SYMANZIK SCALING AND THE STRONG-COUPLING SERIES OF THE QUARTIC OSCILLATOR

Result

Let H = p²/2 + w²x²/2 + g x⁴ on the real line, with g > 0 and ħ = m = 1, and number its levels n = 0, 1, 2, ... from below. Then

E_n(w², g) = g^(1/3) F_n(β), with β = w²/g^(2/3),
F_n(β) = c₀ + c₁β + c₂β² + ...

The series has a radius of convergence ρ_n that is positive and finite. It therefore converges for |w²| < ρ_n g^(2/3), for either sign of w². The coefficient c₀ is the level of the pure quartic well p²/2 + y⁴, and c₁ is half the mean of y² in that level. For the ground state c₀ = 0.6680 and c₁ = 0.1437. If g x⁴ is replaced by g x^(2M), with M a positive integer, the prefactor becomes g^(1/(M+1)) and the variable becomes β = w² g^(−2/(M+1)).

Notation: h₀ = −½ d²/dy² + y⁴ has the levels ε_n and normalised real eigenfunctions φ_n. Further, V = y²/2 and h(β) = h₀ + βV. The coefficients c_k belong to the level n under discussion.

Problem 1. Scaling

Show that the levels of p²/2 + w²x²/2 + g x^(2M) are g^(1/(M+1)) times a function of β = w² g^(−2/(M+1)) alone. Check the case M = 1.

Solution

Answer: the substitution x = λy with λ = g^(−1/(2M+2)) does it.

Proof. The map ψ(x) = λ^(−1/2) φ(x/λ) preserves norms, so it leaves the levels unchanged. In the variable y the three terms of H are

−(1/2)λ^(−2) d²/dy², (1/2)w²λ² y², gλ^(2M) y^(2M).

The chosen λ makes gλ^(2M) = λ^(−2) = g^(1/(M+1)). Taking this factor out leaves

−½ d²/dy² + y^(2M) + ½ w²λ⁴ y²,

and w²λ⁴ = w² g^(−2/(M+1)) = β. For M = 2 the prefactor is g^(1/3) and β = w²/g^(2/3).

Check. For M = 1 the Hamiltonian is harmonic with squared frequency w² + 2g, so E_n = (n + ½)√(w² + 2g) = g^(1/2) (n + ½)√(2 + β). This has the stated form. Its expansion about β = 0 has radius 2, set by the branch point at β = −2.

Problem 2. The coefficients

Express c₀, c₁ and c₂ of the quartic oscillator through the pure quartic well, and evaluate them for n = 0 and n = 1.

Solution

Answer:

c₀ = ε_n
c₁ = ⟨φ_n|y²|φ_n⟩/2
c₂ = (1/4) Σ_(m≠n) |⟨φ_m|y²|φ_n⟩|² / (ε_n − ε_m)

Proof. By Problem 1, F_n(β) is a level of h(β) = h₀ + βV. The levels of h₀ are simple, since a one-dimensional confining well has no degenerate bound states. Nondegenerate perturbation theory in β gives the three expressions; Problem 3 proves that the expansion converges.

Evaluation. Since y² preserves parity, even and odd states can be treated separately. In the harmonic-oscillator functions |k⟩ of frequency 2 the nonzero matrix elements, apart from their transposes, are

⟨k|y²|k⟩ = (2k + 1)/4
⟨k+2|y²|k⟩ = √((k+1)(k+2))/4
⟨k|−½ d²/dy²|k⟩ = (2k + 1)/2
⟨k+2|−½ d²/dy²|k⟩ = −√((k+1)(k+2))/2

With 30 functions of each parity, and y⁴ represented by the square of the matrix of y², diagonalisation gives:

n = 0: c₀ = 0.6680, c₁ = 0.1437, c₂ = −0.00863
n = 1: c₀ = 2.394, c₁ = 0.3578, c₂ = −0.0144

The next level of the same parity is ε₂ = 4.697 for n = 0 and ε₃ = 7.336 for n = 1. For both n the coefficient c₂ is negative, because every other level of the same parity lies higher and y²φ_n is not a multiple of φ_n.

Problem 3. The radius is positive

Prove that F_n is analytic at β = 0. For n = 0 and n = 1 find an explicit disc in which the series converges.

Solution

Answer: ρ_n > 0 for every n. For n = 0 and n = 1,

ρ_n ≥ r_n = (ε_(n+2) − ε_n)/√ε_(n+2),

which gives r₀ = 1.86 and r₁ = 1.82.

Proof. Let R(z) = (h₀ − z)^(−1), and let u be a vector with components u_m along φ_m. Because −½ d²/dy² is nonnegative, y⁴ ≤ h₀ in the sense of expectation values. Hence

‖V R(z)u‖² = ¼⟨R(z)u|y⁴|R(z)u⟩ ≤ ¼⟨R(z)u|h₀|R(z)u⟩ = ¼ Σ_m ε_m|u_m|²/|ε_m − z|².

So ‖V R(z)‖² is at most one quarter of the largest value of ε_m/|ε_m − z|².

Put z on a circle about ε_n whose radius is half the distance to the nearest other level. The denominators stay away from zero and the ratio tends to 0 as m grows, so ‖V R(z)‖ ≤ K on the circle with some finite K. For |β| < 1/K the series

(h(β) − z)^(−1) = R(z) Σ_k (−βV R(z))^k

converges uniformly on the circle. The spectral projector obtained by integrating it around the circle is analytic in β and keeps rank one. The enclosed eigenvalue is therefore analytic. For real β it is F_n(β), because simple real levels cannot exchange their order. This proves ρ_n > 0.

For n = 0 or 1 work within the states of the parity of φ_n, where ε_n is the lowest level and ε_(n+2) the next. Let d = ε_(n+2) − ε_n and take the radius d/2. The level m = n contributes 4ε_n/d². For the higher levels |ε_m − z| ≥ ε_m − ε_n − d/2, and ε/(ε − ε_n − d/2)² decreases with ε, so they contribute at most 4ε_(n+2)/d². The latter is the larger, whence K = √ε_(n+2)/d and 1/K = r_n.

Problem 4. The radius is finite, and the remainder is bounded

Prove that ρ_n is finite. For n = 0 and n = 1 bound it from above, and bound the error of the series cut after c₂β².

Solution

Answer: for every R < ρ_n and k ≥ 1,

|c_k| ≤ k c₁ R^(1−k).  (A)

Hence ρ_n is finite, and ρ_n ≤ 2c₁/|c₂| for n = 0 and n = 1. Together with Problem 3 this gives

1.86 ≤ ρ₀ ≤ 33.3
1.82 ≤ ρ₁ ≤ 49.8

With q = |β|/r_n < 1 the error after c₂β² is at most

B_n = c₁ r_n q³(3 − 2q)/(1 − q)².  (B)

Proof of (A). First, the sum F_n(β) of the series is an eigenvalue of h(β) throughout |β| < ρ_n. Indeed,

‖y²φ‖² ≤ ⟨φ|h₀|φ⟩ ≤ ‖φ‖ ‖h₀φ‖,

so ‖y²φ‖ ≤ δ‖h₀φ‖ + ‖φ‖/(4δ) for every δ > 0. Thus h(β) is an analytic family with a fixed domain and discrete spectrum for all complex β. Near any point its eigenvalues in a small disc are the roots of a polynomial with coefficients analytic in β. By the identity theorem an analytically continued root remains a root.

Let ψ be an eigenfunction for this eigenvalue. Taking the inner product of h(β)ψ = F_n ψ with ψ and then the imaginary part gives

Im F_n = (Im β) ⟨ψ|y²|ψ⟩ / (2⟨ψ|ψ⟩).

So Im F_n > 0 when Im β > 0. The c_k are real, since F_n is real for real β. On β = R e^(iθ) put

v(θ) = Im F_n = Σ_k c_k R^k sin kθ.

This is positive for 0 < θ < π, and orthogonality of the sines gives

c_k R^k = (2/π) ∫₀^π v(θ) sin kθ dθ.

On this interval |sin kθ| ≤ k sin θ, by induction from the addition theorem. Therefore |c_k|R^k ≤ k(2/π)∫₀^π v sin θ dθ = k c₁R, which is (A).

Finite radius. If ρ_n were infinite, R → ∞ in (A) would give c_k = 0 for all k ≥ 2, and F_n would be c₀ + c₁β with c₁ > 0. The levels are simple and analytic along the whole real axis, so this line would be the true level for every real β. For β > 0, however, take the span of the lowest n + 1 eigenfunctions of −½ d²/dy² + βy²/2 as trial space. There the harmonic part is at most (n + ½)√β. The quartic part is at most K_n/β, where K_n is the largest eigenvalue of y⁴ restricted to this space at β = 1. The min–max theorem gives F_n(β) ≤ (n + ½)√β + K_n/β, which a rising straight line exceeds at large β. This contradiction proves that ρ_n is finite.

Bounds. For n = 0 and n = 1, c₂ ≠ 0, and (A) with k = 2 gives R ≤ 2c₁/|c₂| for every R < ρ_n. Letting R → r_n in (A) and summing the terms with k ≥ 3 gives c₁r_n Σ_(k≥3) k q^k, which equals (B).

The series cut after c₂β² (curves) is compared with the levels of h(β) found by diagonalisation with 30 functions of each parity (points), for n = 0 and n = 1. Between the vertical lines at β = ±r₁, where r₁ = 1.82 is the smaller of the two radii from Problem 3, the points lie on the curves. Towards the left end the cut series runs well above the levels, and towards the right end it falls below them.

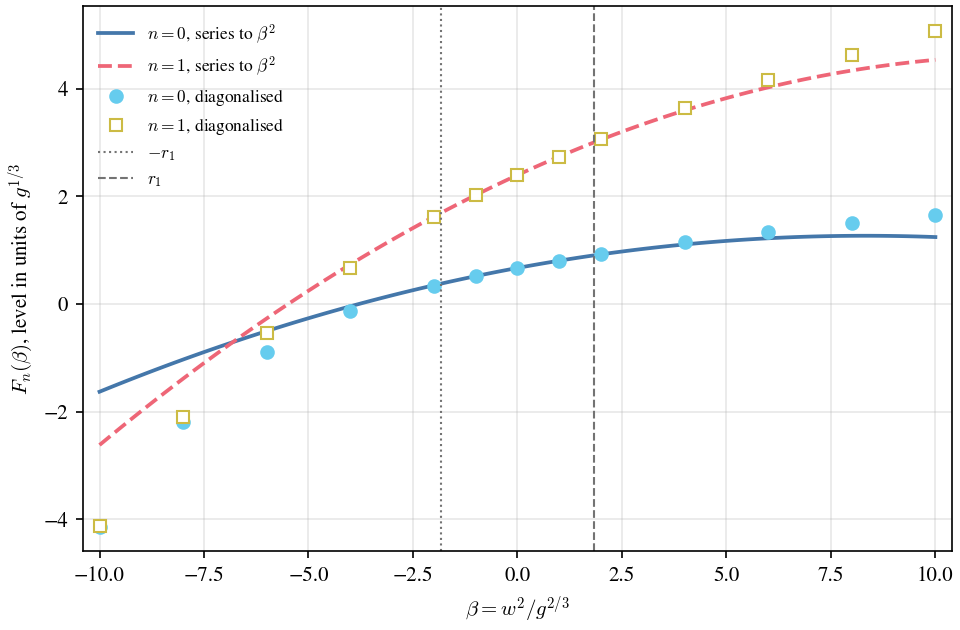

Problem 5. A ring-puckering mode

Consider a one-coordinate model of the puckering of a four-membered ring such as cyclobutane or oxetane. The planar ring is at z = 0, and

H = −(ħ²/2μ) d²/dz² + a z⁴ − b z².

The parameters are assumed: reduced mass μ = 100 amu, a = 90 eV/Å⁴ and b = 0.1 eV/Å². Find the ground level and the interval to the first excited level, with error bounds. Is the ground level above the barrier at the planar form?

Solution

Answer: the ground level is 3.379 meV above the potential energy of the planar form, and the interval is 8.980 meV, or 72.4 cm⁻¹. The ground level lies above the barrier. These are results of the model, not of either molecule.

Proof. With ħ and μ restored, Problem 1 becomes z = λy, where

λ = (ħ²/(μa))^(1/6) = 0.0880 Å
ε = aλ⁴ = ħ²/(μλ²) = 5.398 meV

Then H = ε h(β), with β/2 = −bλ²/ε, so

β = −2b/(aλ²) = −0.287.

The negative sign describes a double well. Since |β| is smaller than r₀ and r₁, both series converge. To second order

E_n ≈ ε(c₀ + c₁β + c₂β²),

with the coefficients of Problem 2:

E₀ = 3.379 meV, error at most εB₀ = 0.020 meV
E₁ = 12.36 meV, error at most εB₁ = 0.052 meV

The error of the interval E₁ − E₀ is at most the sum of the two bounds, 0.072 meV.

Diagonalising H directly, with 0.1 Å as the unit of length in place of λ, gives E₀ = 3.379 meV and E₁ = 12.36 meV. Both agree with the series within the bounds.

The minima lie at z² = b/(2a), at a depth b²/(4a) = 0.028 meV below the planar form, where the potential is zero. Since E₀ exceeds its error bound, the true ground level is positive and lies above the barrier top.